Finite mixing in the altered layer

An organic light-emitting layer is eroded by argon clusters at fluence f, the number of clusters per unit area. Depth z is measured from the receding surface. Damage occurs at 0 < z < d, the altered layer, and the material below it is intact. The layer holds n molecular equivalents per unit volume, whether intact or damaged. Each cluster removes Y equivalents, taken from the surface in proportion to its composition, and each intact molecule in the layer is damaged with cross-section σ. The quantities n, d, Y and σ are constant. The intact-molecule signal is taken as proportional to Y c(0), where c(z) is the intact fraction, with constant ionisation probability and transmission.

Where the assumption enters

Let ⟨c⟩ be the mean of c over the altered layer. Per cluster, Y intact molecules enter from below, Y c(0) leave at the surface and n d σ⟨c⟩ are damaged. Hence

n d d⟨c⟩/df = Y − Y c(0) − n d σ⟨c⟩.

This balance holds for any depth profile, but it contains two unknowns, c(0) and ⟨c⟩. The assumption of complete mixing closes it by setting c(0) = ⟨c⟩. The equation is then linear, with steady value and fluence constant

c₀ = Y/(Y + n d σ) = 1/(1 + r), r = n d σ/Y,
f₀ = n d/(Y + n d σ).

The number r is the ratio of molecules damaged to equivalents removed, per cluster, when the whole layer is intact.

Finite mixing

Now let mixing be diffusive, with a constant coefficient D per unit fluence inside the altered layer and no mixing below it. The number of intact molecules carried towards the surface per cluster is

J = Y c + n D dc/dz.

In the steady state J changes with depth through damage alone, so dJ/dz = nσc. With x = z/d and P = Y d/(n D), this becomes

c″ + P c′ − P r c = 0,

where primes denote derivatives with respect to x. The number P compares transport by erosion with transport by mixing, and complete mixing is the limit P → 0.

Two flux conditions complete the problem. At the surface the outgoing flux is Y c(0), which requires c′(0) = 0. At the lower boundary the incoming flux is Y, which requires c′(1) + P c(1) = P.

The first correction

Hold r fixed and write c = c₀ + P c₁(x) + O(P²). Since c₀ does not depend on x, the terms of order P give

c₁″ = r c₀, c₁′(0) = 0,

and therefore c₁ = A + r c₀x²/2. The lower condition at this order, c₁′(1) = 1 − c₀, is met because r c₀ = 1 − c₀. The constant A follows from the steady overall balance, 1 − c(0) = r⟨c⟩. At order P it reads

−A = r(A + r c₀/6),

so that A = −r²/[6(1 + r)²]. The surface fraction is

c(0) = 1/(1 + r) − P r²/[6(1 + r)²] + O(P²).

The relative change of the signal is −P r²/[6(1 + r)] to first order. The overall balance also gives the mean fraction, ⟨c⟩ = c₀ + P r/[6(1 + r)²] + O(P²). Finite mixing thus lowers the surface fraction and raises the mean: the intact fraction increases with depth, and the signal samples its lowest value.

Size in the light-emitting layer

Take a model layer with assumed values n = 1.5 nm⁻³, d = 4 nm, Y = 60 equivalents per cluster, σ = 5 nm² and D = 400 nm⁴. They give r = 0.500 and P = 0.400.

Complete mixing predicts a steady intact fraction of 0.667. The first correction lowers it by 0.00741, to 0.659, a relative loss of signal of 1.11 percent.

The differential equation can also be solved without expansion. With s = √(P² + 4Pr), λ₊ = (s − P)/2 and λ₋ = −(s + P)/2, the two boundary conditions give

c(0) = P s/[λ₋² exp(λ₊) − λ₊² exp(λ₋)].

For the same parameters this equals 0.660. In the opposite limit, P → ∞ at fixed r, it tends to exp(−r), which is 0.607 here. That is the survival probability of a molecule carried through the layer without mixing, during a fluence n d/Y.

How far does the first correction hold as mixing weakens? The surface fraction c(0) is plotted against P at fixed r = 0.500, from the unexpanded solution and to first order, with the limits of complete mixing and no mixing as horizontal lines. The first-order line follows the full solution at small P but then falls too steeply, and beyond P = 3.2 it lies below even the limit without mixing, while the full solution stays above that limit.

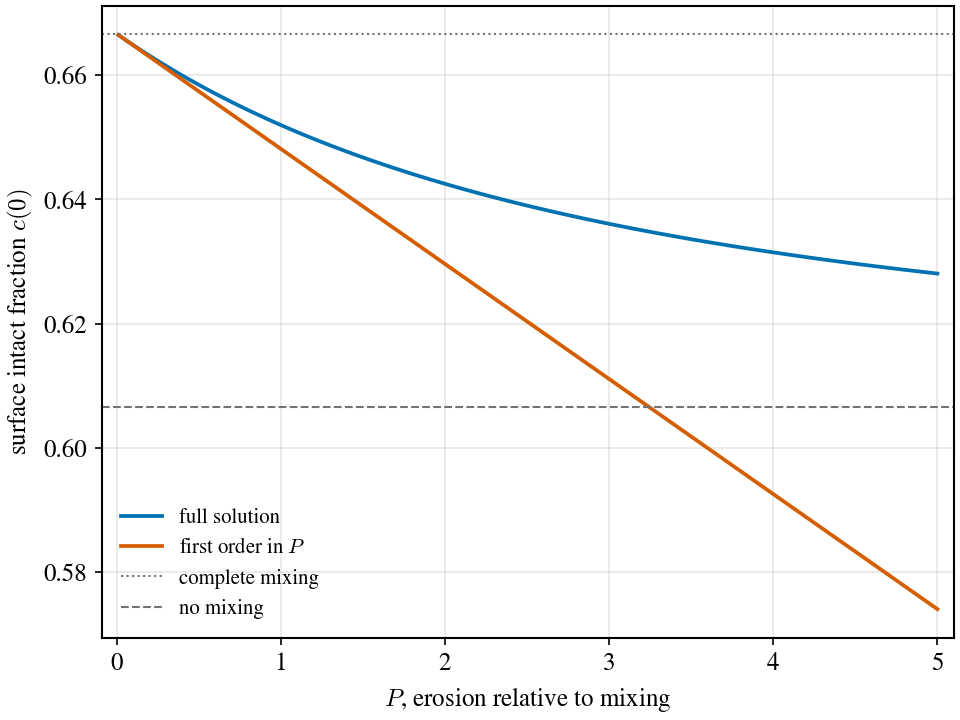

The effect on an inferred damage cross-section is larger. Suppose n, d and Y are known and σ is obtained from c(0) with the complete-mixing formula. The inferred ratio is

r_inf = 1/c(0) − 1 = r + P r²/6 + O(P²).

The cross-section is therefore overestimated by the relative amount P r/6 to first order, which is 3.33 percent in this model. The unexpanded solution gives 3.05 percent. To first order, the relative error in σ exceeds the relative loss of signal by the factor (1 + r)/r, here 3.